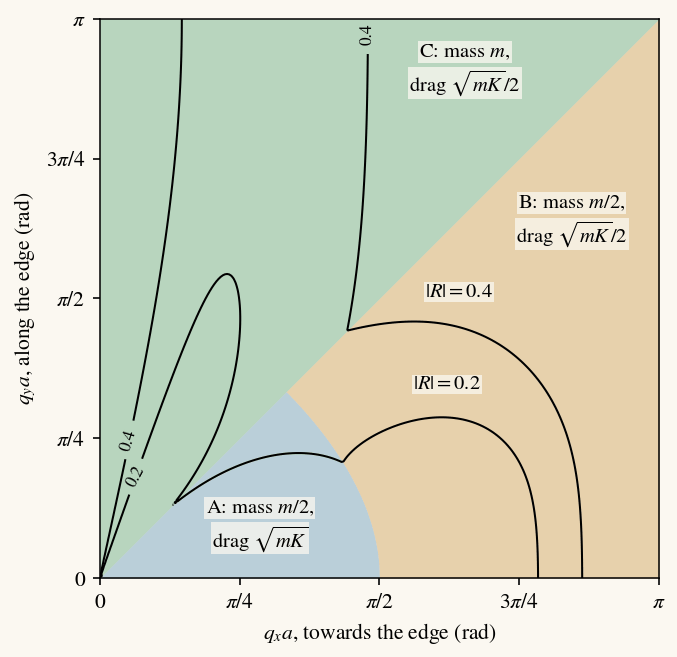

**Problem.** Scalar waves on a square lattice (spacing $a$, atomic mass $m$, springs $K$) reach a free edge whose atoms feel a drag. Three edges, A, B and C, differ in the mass and drag of these atoms. Colour marks the edge that reflects least in this harmonic model; the lines give its amplitude ratio $|R|$. The lattice obeys

$$\omega^2=\frac{4K}{m}\left(\sin^2\frac{q_xa}{2}+\sin^2\frac{q_ya}{2}\right).$$

What decides the choice, and how much does it matter?

**1. A or B: which drag?** Follow the blue–orange border. Its upper end lies at $(\pi/3,\pi/3)$, so $\omega^2=4(\tfrac14+\tfrac14)K/m=2K/m$. Now insert the point where it meets the bottom axis: the result is the same. The whole border is in fact a line of constant frequency. Below the diagonal, frequency alone selects the drag: A for lower, B for higher.

**2. B or C: which mass?** These have equal drag. To imitate the missing lattice, the edge also needs a force in phase with the displacement $u_0$, namely $-2K\sin^2(q_xa/2)\,u_0$. C supplies none of it. Removing half the mass acts like a force

$$-\tfrac12m\omega^2u_0=-2K\left(\sin^2\frac{q_xa}{2}+\sin^2\frac{q_ya}{2}\right)u_0,$$

which overshoots by the $q_y$ term. C's error is thus set by $q_x$, B's by $q_y$. They tie where the green–orange border runs, at every frequency.

**3. What does a wrong drag cost?** At normal incidence, $q_y=0$, a half-mass edge with drag $g\sqrt{mK}$ gives

$$|R|=\frac{|\cos(q_xa/2)-g|}{\cos(q_xa/2)+g}.$$

Find the foot of the orange region's outer contour, near $q_xa=2.7$. There $\cos(1.35)=0.22$, so A would give $|R|=0.78/1.22=0.64$. It returns about 41 % of the energy; square the contour's label for B's share.

**Answer.** Compare $q_y$ with $q_x$ to choose the mass. If $q_y$ is larger, take C; otherwise let the frequency choose between A and B.